# The momentum of a light quantum from the recoil of a molecule

A molecule in thermal radiation is slowed by friction and agitated by random kicks. Einstein's recoil argument requires the two effects together to keep the molecule's motion at the temperature of the radiation. We leave the size of the kicks unknown and show that this requirement fixes it.

## Premises

**P1. Radiation.** In the laboratory the radiation is isotropic and unpolarised. Its energy per unit volume and unit frequency follows Planck's law at temperature $T$:

$$\rho(\nu)=\frac{8\pi h\nu^3}{c^3}\,\frac{1}{e^{\xi}-1},\qquad \xi=\frac{h\nu}{k_BT}.$$

**P2. Molecule.** A molecule of mass $M$ interacts with the radiation and with nothing else. It has a lower level 1 and an upper level 2, separated by $h\nu$ and joined by a narrow line. From here on $\rho$, $\xi$ and $\rho'=d\rho/d\nu$ are taken at the line frequency. Level $i$ has $g_i$ sublevels, each occupied with probability $n_i$, so $g_1n_1+g_2n_2=1$. At rest the occupations obey Boltzmann's law, $n_2/n_1=y$ with $y=e^{-\xi}$.

**P3. Rates.** In the molecule's rest frame, let $u\,d\Omega$ be the spectral energy density travelling within the solid angle $d\Omega$. It causes absorptions at the rate $n_1Bu\,d\Omega$ and stimulated emissions at the rate $n_2Bu\,d\Omega$. Spontaneous emissions occur at the rate $n_2A$. The constants $A$ and $B$ are summed over all pairs of sublevels and do not depend on direction.

**P4. Kicks.** In the rest frame, an absorption gives the molecule a momentum $p>0$ along the beam, and a stimulated emission gives it $p$ against the beam. A spontaneous emission gives it a momentum of size $q\ge0$ in an isotropically random direction. The directions in separate events are independent. The unknowns $p$ and $q$ are constants of the line, independent of $T$.

**P5. Equilibrium.** At each temperature in some interval, the stationary motion obeys equipartition: the momentum component $P=Mv$ along $x$ has $\langle P^2\rangle=Mk_BT$.

**P6. Scales.** The motion is Newtonian, with $h\nu\ll Mc^2$. We work to first order in $\beta=v/c$, with $|\beta|\ll1$ and $\xi|\beta|\ll1$. There is a time interval $\tau$ that contains many transitions but is short compared with the time in which friction changes the velocity.

## Step 1. Count the events

Call the absorption rate of a molecule at rest $W=n_1B\rho$.

> **Predict.** If the occupations are stationary, what are the rates of stimulated and spontaneous emission in terms of $W$ and $y$?

Upward and downward rates must be equal:

$$n_1B\rho=n_2B\rho+n_2A.$$

The stimulated rate is $n_2B\rho=yW$, which leaves $n_2A=(1-y)W$ for the spontaneous rate. Solving the balance for $\rho$ gives $\rho=(A/B)/(e^\xi-1)$, and comparison with P1 yields

$$\frac AB=\frac{8\pi h\nu^3}{c^3}.\tag{1}$$

## Step 2. Find what equilibrium demands

Isotropy makes the mean force odd in $v$, so to first order it is $-Rv$, which defines the friction coefficient $R$. During $\tau$ the momentum changes according to

$$P\;\longrightarrow\;\left(1-\frac{R\tau}{M}\right)P+\Delta,$$

where $\Delta$ is the impulse minus its mean at the given velocity.

> **Predict.** Square this and average. How large must $\langle\Delta^2\rangle$ be to keep $\langle P^2\rangle$ constant?

By its definition $\Delta$ has zero mean at each $P$, so $\langle P\Delta\rangle=0$. Stationarity then reads

$$\langle P^2\rangle=\left(1-\frac{R\tau}{M}\right)^2\langle P^2\rangle+\langle\Delta^2\rangle.$$

To first order in $R\tau/M$, which is small by P6, this gives $\langle\Delta^2\rangle/\tau=2R\langle P^2\rangle/M$. With P5,

$$\frac{\langle\Delta^2\rangle}{\tau}=2Rk_BT.\tag{2}$$

Steps 3 to 5 calculate the two sides of (2) separately.

## Step 3. View the radiation from the molecule

Let the molecule move along $x$. In its rest frame a wave has frequency $\nu$, and its direction of travel makes an angle with the $x$ axis whose cosine is $\mu$. The subscript $L$ marks laboratory quantities. With $\gamma=(1-\beta^2)^{-1/2}$, the Doppler and aberration formulas are

$$\nu_L=s\nu,\qquad s=\gamma(1+\beta\mu),\qquad \mu_L=\frac{\mu+\beta}{1+\beta\mu}.$$

By the Lorentz transformation of the classical fields, the amplitude of a plane wave changes by the same factor as its frequency. Its laboratory energy density is therefore $s^2$ times its rest-frame energy density.

> **Predict.** The density $u$ is taken per unit frequency and per unit solid angle. Which power of $s$ connects $u$ with $u_L$?

At fixed direction $d\nu_L=s\,d\nu$. Differentiating the aberration formula gives $d\mu_L/d\mu=(1-\beta^2)/(1+\beta\mu)^2=s^{-2}$. The azimuth is unchanged, so $d\Omega_L=d\Omega/s^2$. For one bundle of waves,

$$u_L\,d\nu_L\,d\Omega_L=s^2\,u\,d\nu\,d\Omega,$$

and hence $u=u_L/s^3$. Since $u_L=\rho(\nu_L)/4\pi$,

$$u=\frac{\rho(s\nu)}{4\pi s^3}.$$

To first order, $s^{-3}=1-3\beta\mu$ and $\rho(s\nu)=\rho+\beta\mu\nu\rho'$. Their product gives

$$u=\frac1{4\pi}\left[\rho-3\beta\mu\left(\rho-\frac\nu3\rho'\right)\right].\tag{3}$$

The term in $\mu$ integrates to zero over directions. The total rates and the occupations of Step 1 thus hold for the moving molecule to this order.

## Step 4. Calculate the friction

> **Predict.** Which of the three processes contribute to the mean force, and with which signs?

Spontaneous kicks average to zero in the rest frame. An absorption contributes $+p\mu$ along $x$ and a stimulated emission contributes $-p\mu$, so the mean force is

$$F=pB(n_1-n_2)\int\mu\,u\,d\Omega.$$

Insert (3). The averages over directions are $\langle\mu\rangle=0$ and $\langle\mu^2\rangle=\tfrac12\int_{-1}^{1}\mu^2d\mu=\tfrac13$, so the integral equals $-\beta(\rho-\nu\rho'/3)$. Comparing with $F=-Rv$,

$$R=\frac pc\,B\,(n_1-n_2)\left(\rho-\frac\nu3\rho'\right).\tag{4}$$

Logarithmic differentiation of Planck's law gives $\nu\rho'/\rho=3-\xi/(1-y)$, and therefore

$$\rho-\frac\nu3\rho'=\frac{\xi\rho}{3(1-y)}.$$

This is positive, so the force opposes the motion. The factor $1-y$ cancels against $n_1-n_2=n_1(1-y)$, leaving $R=pW\xi/3c$. With the abbreviation $p_0=h\nu/c$,

$$2Rk_BT=\tfrac23\,p\,p_0W.\tag{5}$$

## Step 5. Calculate the momentum diffusion

> **Predict.** Stimulated emission reduced the friction. Does it also reduce $\langle\Delta^2\rangle$?

It increases it, because the square of a kick does not depend on its sign. By isotropy $\langle\Delta^2\rangle$ is even in $v$, so to first order we may evaluate it at rest. There $\Delta$ is a sum of kicks with independent directions and zero means. The cross terms in its square average to zero, and the mean squares add.

Each absorption or stimulated emission contributes $p^2\langle\mu^2\rangle=p^2/3$, and each spontaneous emission contributes $q^2/3$. Multiplying by the rates of Step 1,

$$\frac{\langle\Delta^2\rangle}{\tau}=\frac W3\left[(1+y)\,p^2+(1-y)\,q^2\right].\tag{6}$$

## Step 6. Compare

> **Predict.** Equation (2) is one condition, and there are two unknowns. Which premises supply a second condition?

By P5 the condition holds over an interval of temperatures, and by P4 $p$ and $q$ stay the same throughout it. Put (5) and (6) into (2), divide by $W/3$ and collect the powers of $y$:

$$\left(p^2+q^2-2pp_0\right)+y\left(p^2-q^2\right)=0.$$

A linear function of $y$ that vanishes over an interval has both coefficients zero. The coefficient of $y$ gives $q=p$. The constant term then gives $2p(p-p_0)=0$, and since $p>0$,

$$\boxed{p=q=\frac{h\nu}{c}}$$

Conversely, with these values (5) and (6) agree at each temperature:

$$\frac{\langle\Delta^2\rangle}{\tau}=\frac23\left(\frac{h\nu}{c}\right)^2n_1B\rho=2Rk_BT.\tag{7}$$

Under P1 to P4 and P6, equipartition therefore holds if and only if every event, spontaneous emission included, transfers a directed momentum $h\nu/c$. By conservation of momentum, the radiation absorbed or emitted with the energy $h\nu$ carries the momentum $h\nu/c$.

> **Predict.** Keep $p=p_0$, but let spontaneous emission be a symmetric outgoing wave with no recoil, $q=0$. At what temperature does the motion settle?

Define the kinetic temperature by $k_BT_{\rm kin}=\langle P^2\rangle/M$. The stationarity relation of Step 2 gives $k_BT_{\rm kin}=\langle\Delta^2\rangle/(2R\tau)$. The friction is unchanged, while (6) loses its second term, so

$$T_{\rm kin}=\frac{1+y}{2}\,T.\tag{8}$$

Since $y<1$, the motion would stay colder than the radiation, contradicting P5.

## Step 7. A rotational line of LiH in 2.7 K radiation

Model LiH as a rigid rotor with atomic masses of 7.016 amu and 1.008 amu, an assumed bond length $r$ of 0.16 nm and an assumed dipole moment $d$ of 6 debye. Keep the rotational levels $J=0$ and $J=1$, so that $g_1=1$ and $g_2=3$. The numbers below belong to this model.

With the reduced mass $m_r$, the moment of inertia is $I=m_rr^2$. The rotor energies $\hbar^2J(J+1)/2I$ give the angular frequency $\omega=2\pi\nu=\hbar/I$.

The electric-dipole emission rate of one upper sublevel is $\omega^3|d_{21}|^2/(3\pi\varepsilon_0\hbar c^3)$. The rotor states $1/\sqrt{4\pi}$ and $\sqrt{3/4\pi}\cos\theta$, with $\theta$ the polar angle of the bond, give the matrix element $d_{21}=d/\sqrt3$. By rotational symmetry the three upper sublevels decay at the same rate, so their sum is

$$A=\frac{\omega^3d^2}{3\pi\varepsilon_0\hbar c^3}.$$

Equation (1) then supplies $B$, and P2 gives $n_1=1/(1+3y)$.

| Quantity | Value |
|---|---|
| Line frequency $\nu$ | 448 GHz |
| $\xi=h\nu/k_BT$ | 7.96 |
| Boltzmann factor $y$ | 3.48 × 10⁻⁴ |
| Summed coefficient $A$ | 0.0377 s⁻¹ |
| Absorption rate $W$ | 1.31 × 10⁻⁵ s⁻¹ |
| Kick $h\nu/c$ | 9.90 × 10⁻³¹ kg m/s |
| Recoil speed $h\nu/Mc$ | 7.43 × 10⁻⁵ m/s |
| Thermal speed $\sqrt{k_BT/M}$ | 52.9 m/s |
| Friction coefficient $R$, from (4) | 1.15 × 10⁻⁴³ kg/s |

The scales satisfy P6. At the thermal speed $\xi\beta$ is 1.4 × 10⁻⁶, and $h\nu/Mc^2$ is 2.5 × 10⁻¹³. The interval $\tau$ can be chosen between the mean time per absorption, 7.6 × 10⁴ s, and the damping time $M/R$, 1.2 × 10¹⁷ s.

> **Predict.** With $y$ this small, what share of the momentum diffusion comes from spontaneous emission?

Equation (6) with $p=q=h\nu/c$ gives a diffusion rate of 8.57 × 10⁻⁶⁶ kg² m² s⁻³. The tabulated friction gives $2Rk_BT$ = 8.57 × 10⁻⁶⁶ kg² m² s⁻³, in agreement with (7). Absorption supplies one half of the diffusion, stimulated emission the fraction $y/2$ = 1.74 × 10⁻⁴, and spontaneous emission the fraction $(1-y)/2$ = 0.4998.

Without the spontaneous recoil, (8) would put the motion of the model molecule at 1.35 K. With a recoil of $h\nu/c$ in every event it settles at 2.70 K, the temperature of the radiation.

The radiation temperature $T$ is varied in the plot, which shows $T_{\rm kin}/T$ from (5) and (6) for three choices of the kicks, with the two-level model and its line at 448 GHz held fixed. With $p=p_0$ and $q=0$ the ratio is $(1+y)/2$, which approaches 1 only well above $h\nu/k_B$ = 21.5 K; doubling $p$ to make up for the missing recoil gives $1+y$, which repairs the cold limit but makes the motion twice as hot as the radiation in the hot limit. Only $p=q=p_0$ keeps the ratio at 1 at every temperature.

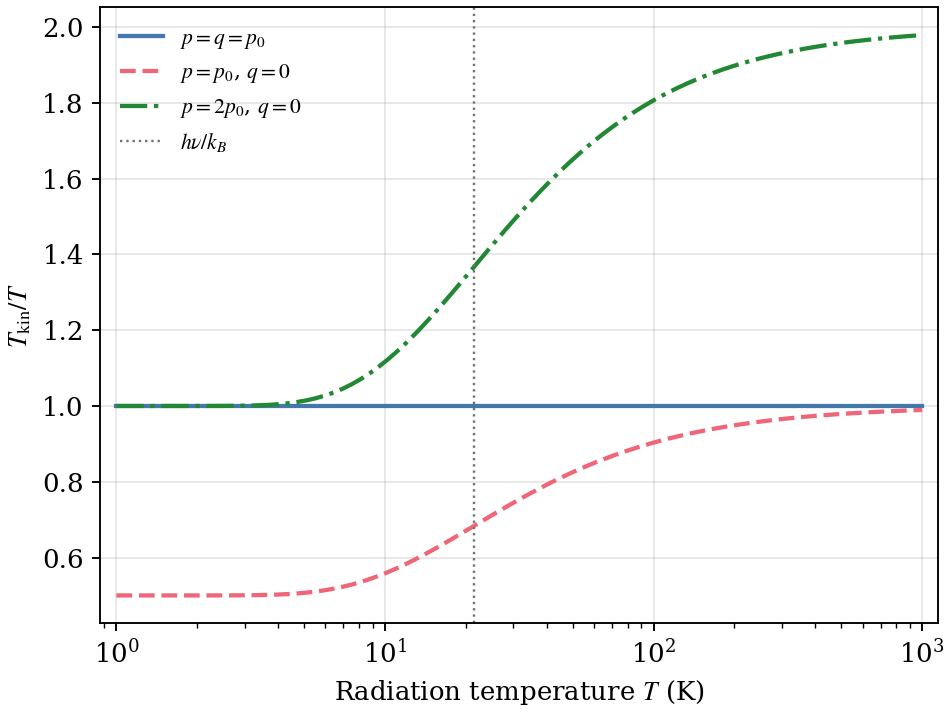

